# Mean and final interstitial excess in parabolic oxidation

**Lecturer:** Phosphorus diffuses in silicon under steam at 1050 °C while the oxide grows. Let $S=C_I/C_I^*$ be the silicon self-interstitial concentration at the phosphorus, divided by its equilibrium value. Write $E=S-1$ for the excess. The premises are

$$E=K v^n,\qquad v=\frac{dx}{dt},\qquad x^2=Bt,$$

with oxide thickness $x$, constants $K>0$ and $B>0$, and $0<n<2$. The claim is that the mean excess from time zero to $t$ is

$$\langle E\rangle=\frac1t\int_0^t E(t')\,dt'=\frac{E(t)}{1-n/2}.$$

For $n=$ 0.5 the factor is $4/3$.

**Student:** I object already. The growth rate is infinite at time zero, so the excess is infinite too. How can its mean be finite?

**Lecturer:** An integrand may diverge while its integral converges. Whether it does here depends on $n$, so each derivation has to settle that point for itself.

## First derivation: direct integration

**Lecturer:** Differentiate $x=\sqrt{Bt}$:

$$v(t)=\frac12\sqrt{\frac Bt}.$$

For an earlier time $t'$ this gives $v(t')/v(t)=(t/t')^{1/2}$. Raise the ratio to the power $n$, and $K$ cancels:

$$E(t')=E(t)\left(\frac{t}{t'}\right)^{n/2}.$$

Now start the integral at a small time $\varepsilon>0$, where everything is finite. With $p=1-n/2$,

$$\int_\varepsilon^t E(t')\,dt'=E(t)\,t^{n/2}\,\frac{t^{p}-\varepsilon^{p}}{p}.$$

Since $n<2$, $p$ is positive and $\varepsilon^p\to0$ as $\varepsilon\to0$. Because $n/2+p=1$, the limit is $tE(t)/p$. Division by $t$ gives

$$\langle E\rangle=\frac{E(t)}{p}=\frac{E(t)}{1-n/2}.$$

**Student:** So the infinite start contributes nothing?

**Lecturer:** It contributes a finite amount. The same integral, taken from zero to $rt$ with $0<r<1$, is the fraction $r^{p}$ of the whole. For $n=$ 0.5 and $r=$ 0.01, that early interval supplies 3.16 percent of the time integral, although it takes up 1 percent of the time.

**Student:** There is a shorter way. The mean growth rate is $x/t$, which is twice the final rate. Put that into $Kv^n$ and the factor is $2^n$.

**Lecturer:** Your mean rate is right: $x/t=\sqrt{B/t}=2v(t)$. But you have formed $\langle v\rangle^n$, and the mean excess needs $\langle v^n\rangle$. For $n=$ 0.5 your factor is 1.41, while the integral gives 1.33. For $0<n<1$ the function $v^n$ is strictly concave, so Jensen's inequality puts $\langle v^n\rangle$ below $\langle v\rangle^n$. At $n=1$ the two expressions coincide, and both factors are 2.

The ratio of mean to final excess is plotted against $n$ for parabolic growth from time zero, once from the integral and once from your mean rate; the constants $K$ and $B$ and the time $t$ cancel in both. Your factor lies slightly above the integral's for $0<n<1$, meets it at $n=1$ and falls increasingly below it beyond.

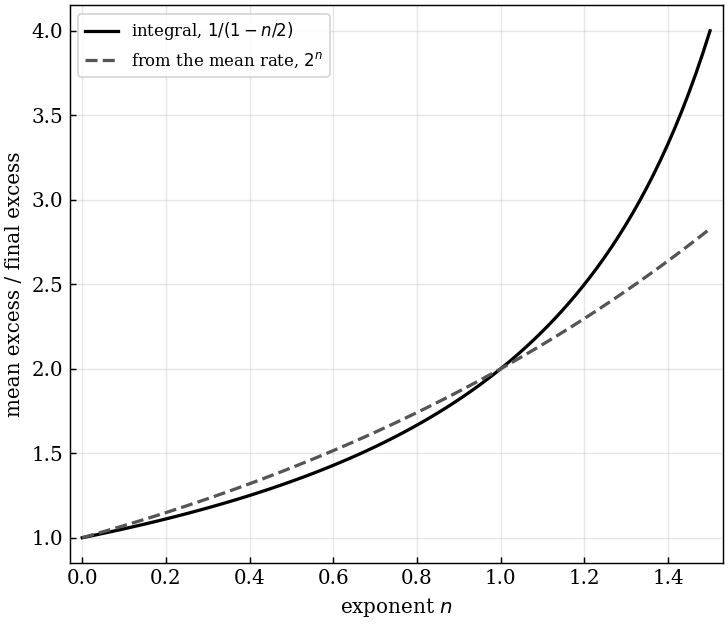

## Second derivation: rescaling time

**Student:** I would trust the factor more if it came out without integrating a power.

**Lecturer:** Then compare the oxidation with itself on a stretched clock. For any $\lambda>0$, the parabolic law gives

$$x(\lambda t)=\sqrt\lambda\,x(t).$$

Differentiate both sides with respect to $t$. The left side gives $\lambda v(\lambda t)$ by the chain rule, so

$$v(\lambda t)=\lambda^{-1/2}v(t),\qquad E(\lambda t)=\lambda^{-n/2}E(t).$$

Define the accumulated excess $M(t)=\int_0^tE(t')\,dt'$.

**Student:** You have assumed that $M$ is finite. That was my objection.

**Lecturer:** Cut the interval from zero to $t$ into slices, each running from $t/2^{k+1}$ to $t/2^k$, with $k=0,1,2,\dots$. Let $A_k$ be the integral of $E$ over slice $k$. Substituting $t'=2^{-k}s$ maps each slice onto the last half of the oxidation:

$$A_k=2^{-k}\int_{t/2}^{t}E(2^{-k}s)\,ds=2^{-k(1-n/2)}A_0.$$

The integral $A_0$ is finite, because $E$ is continuous from $t/2$ to $t$. The slices form a geometric series with ratio $2^{-(1-n/2)}$, which is below 1 for $n<2$. Hence $M(t)$ is finite.

**Student:** Agreed. Where does the factor come from?

**Lecturer:** Substitute $t'=\lambda s$ in the accumulated excess:

$$M(\lambda t)=\lambda\int_0^tE(\lambda s)\,ds=\lambda^{1-n/2}M(t).$$

Differentiate with respect to $\lambda$ and then set $\lambda=1$. Since $dM/dt=E$, the left side becomes $tE(t)$, and

$$tE(t)=\left(1-\frac n2\right)M(t).$$

Dividing by $t$ and by $1-n/2$ gives

$$\langle E\rangle=\frac{M(t)}t=\frac{E(t)}{1-n/2}.$$

The factor is the reciprocal of the exponent with which the accumulated excess grows.

## From the excess to phosphorus diffusion

**Student:** A phosphorus profile responds to diffusivity. Why should it care about the mean of $E$?

**Lecturer:** Let $f$ be the fraction of phosphorus diffusion carried by interstitials at equilibrium, and $D^*$ the diffusivity there. If interstitials and vacancies stay in local recombination equilibrium, $C_IC_V=C_I^*C_V^*$, then

$$\frac{D}{D^*}=fS+\frac{1-f}{S}.$$

For the assumed value $f=1$ this becomes $D-D^*=D^*E$. With $D^*$ constant, averaging over time gives

$$\langle D\rangle-D^*=\frac{D(t)-D^*}{1-n/2}.$$

Now take $D$ uniform in depth and independent of the phosphorus concentration. Consider a buried layer whose concentration and flux vanish at the boundaries of the silicon. Fick's second law, multiplied by the squared distance from the layer's centre and integrated by parts twice, makes the variance of the depth profile grow at the rate $2D$. After time $t$ the variance has grown by $2\langle D\rangle t$.

**Student:** Then I multiply the final diffusivity by $4/3$ and I am done.

**Lecturer:** You multiply the final *excess* diffusivity. The equilibrium part $D^*$ is the same in the mean and at the end. With $g=1/(1-n/2)$,

$$\frac{\langle D\rangle}{D(t)}=\frac{1+gE(t)}{1+E(t)},$$

which lies between 1 and $g$, because $g>1$ and $E(t)>0$.

**Student:** Put numbers in.

**Lecturer:** Take a model oxidation lasting 3600 s, with an assumed $B$ of 130 nm²/s. Write $K=\kappa/v_0^n$, with an assumed reference rate $v_0$ of 0.1 nm/s and an assumed $\kappa$ of 2. Let $D^*$ be an assumed 5 × 10⁻¹⁴ cm²/s. Temperature enters through these parameters, all held fixed. The final thickness is 684 nm and the final growth rate is 0.0950 nm/s. The rest follows:

| Quantity | Final | Time mean |
|---|---:|---:|
| Excess $E$ | 1.95 | 2.60 |
| Excess diffusivity, cm²/s | 9.75 × 10⁻¹⁴ | 1.30 × 10⁻¹³ |
| Diffusivity $D$, cm²/s | 1.47 × 10⁻¹³ | 1.80 × 10⁻¹³ |

The first two rows have the ratio 1.33, and the third has the ratio 1.22. The added variance corresponds to a length $\sqrt{2\langle D\rangle t}$ of 360 nm. These lengths and diffusivities belong to the model.

**Student:** And if vacancies carry part of the phosphorus?

**Lecturer:** Then the excess diffusivity is no longer proportional to $E$:

$$\frac{D-D^*}{D^*}=fE-(1-f)\frac{E}{1+E}.$$

Earlier in the oxidation $E$ is larger, so $1/(1+E)$ is smaller than at the end. The mean of $E/(1+E)$ therefore falls below $g$ times its final value. That term is subtracted, so for $f<1$ the mean excess diffusivity exceeds $g$ times the final one. The simple factor for diffusivity rests on $f=1$.

## What each route assumes

**Student:** Are the two derivations really independent, or did you feed them the same physics?

**Lecturer:** The physics is the same and the mathematics differs. Both routes assume:

- parabolic growth from time zero, with constant $B$ and no initial oxide;
- an excess that follows the instantaneous growth rate through $E=Kv^n$, with constant $K$ and $n$;
- $0<n<2$, which makes the accumulated excess finite.

The first route also uses the explicit form of $v(t)$ and the antiderivative of a power. The second uses the scaling relation at all times, the continuity of $E$ at positive times, and the convergence of a geometric series. It needs no antiderivative.

**Student:** Does the difference ever matter?

**Lecturer:** Change the growth law to $x^2+Ax=Bt$, with $A>0$ and $x(0)=0$. Then $v=B/(2x+A)$, and completing the square gives $(2x+A)^2=A^2+4Bt$. With $s=A^2/(4B)$,

$$\frac{v(t')}{v(t)}=\left(\frac{s+t}{s+t'}\right)^{1/2}.$$

Setting $t'=\lambda t$ leaves a ratio that depends on $t$ as well as on $\lambda$. The scaling relation is lost, and the second route stops there. The first still works. With $\sigma=s/t$ and $p=1-n/2$,

$$\frac{\langle E\rangle}{E(t)}=\frac{(1+\sigma)-(1+\sigma)^{n/2}\sigma^{p}}{p}.$$

**Student:** Is that larger or smaller than $1/(1-n/2)$?

**Lecturer:** Smaller. For $t'<t$ we have $(s+t)/(s+t')<t/t'$, so the early excess stands less far above the final one than in parabolic growth. As $\sigma\to0$ the expression tends to $1/p$, and the parabolic factor $1/(1-n/2)$ returns.